# Two straight lines and the sign of an error

A self-consistent calculation feeds a density into a map, gets a new density out, and repeats until the two agree. Shrink the density to a single number and the whole process can be drawn. Let $x$ be the deviation from the self-consistent answer, and let one pass of this toy map turn $x$ into $jx+\tfrac12\kappa x^2$. Output minus input is the residual,

$$R=-(1-j)x+\tfrac12\kappa x^2 .$$

It is zero at the fixed point, $x=0$. Suppose we want a property $P=P_*+\mu x$, where $P_*$ is its converged value. If we stop early, $P$ is wrong by $\mu x$. The corrected value is $P_c=P+zR$, with a weight $z$ equal to $\mu$ divided by the downhill steepness of the residual curve.

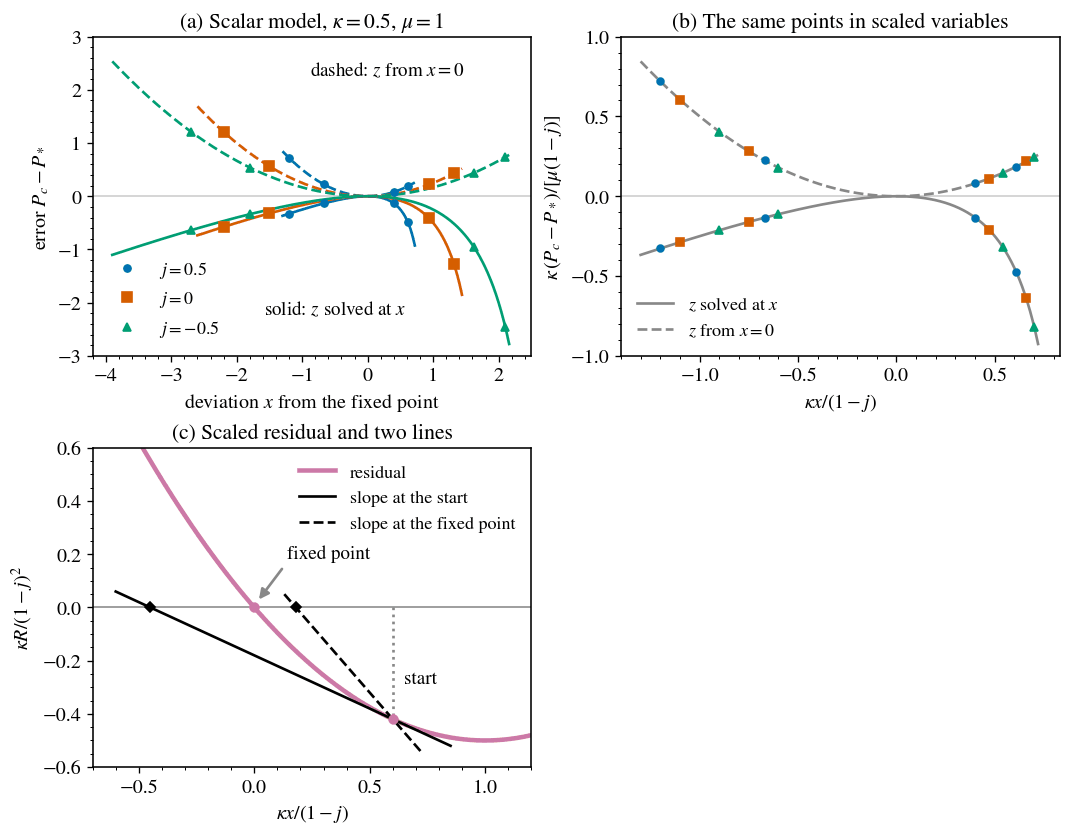

## The weight is a slope

Start with panel (c). A height divided by a steepness is a horizontal distance, so adding $zR$ means sliding from the start along a straight line until it meets zero. The black diamonds mark the landing points. The solid line takes its slope from the residual curve at the start; the dashed line borrows the slope at the fixed point.

Read the positions of the two diamonds, then go to 0.6 on the horizontal axis of panel (b). The heights of the solid and dashed curves there are the same two numbers. Each curve in (b) is a record of where such a line lands, for every possible start.

## Why the errors are quadratic and opposite

To land exactly on the fixed point, the line would have to be the chord joining the two pink dots. It drops 0.42 over a run of 0.6, a steepness of 0.7. The curve's own steepness is 0.4 at the start and 1 at the fixed point. For a parabola, the chord is always exactly halfway between the two end slopes, so one line is too shallow and the other too steep by the same amount. One overshoots and the other stops short.

Now write $s=\kappa x/(1-j)$ for the scaled start. The slope mismatch is $s/2$, and it acts over a distance $s$. The miss is their product divided by the steepness of the line used:

$$\text{dashed: } +\frac{s^2}{2},\qquad \text{solid: } -\frac{s^2}{2(1-s)} .$$

The square has a plain origin: a closer start has both a better slope and a shorter way to go. Near $s=0$ the two curves in (b) are therefore mirror images.

Further out the mirror fails, because of the factor $1-s$. To the left, the residual curve is steeper at the start than at the fixed point, and the solid error stays smaller than the dashed one. To the right, the start approaches the bottom of the parabola, where the tangent is nearly level and lands far away.

When does this correction do harm? With no correction, the scaled error is $s$ itself. The solid curve is equally bad when

$$\frac{s^2}{2(1-s)}=s,\qquad\text{so}\qquad s=\tfrac23 .$$

Look at the last two markers on the solid curve in (b) and compare each one's depth with its distance from the vertical line $s=0$. The limit falls between them: the square is still slightly better than no correction, the triangle is worse.

## Why three curves become one

The parabola's bottom lies at $x=(1-j)/\kappa$, which is the model's only natural length. With $\kappa=0.5$ it is 1, 2 and 3 for the blue, orange and teal cases. That is why the solid curves in (a) plunge one after another. Measure both the start and the landing point in this length, and all three cases share one parabola, and so one pair of curves.

Two things change in a real calculation. The slope at the fixed point is unknown until the calculation has converged, so the weight must be solved at the density in hand: the solid case. And a density can be wrong in many directions, with curvatures of either sign, so the corrected error need not always be negative as it is here. What carries over, close enough to convergence, is the pairing: for the same small density error, the two choices of weight give leading errors of equal size and opposite sign.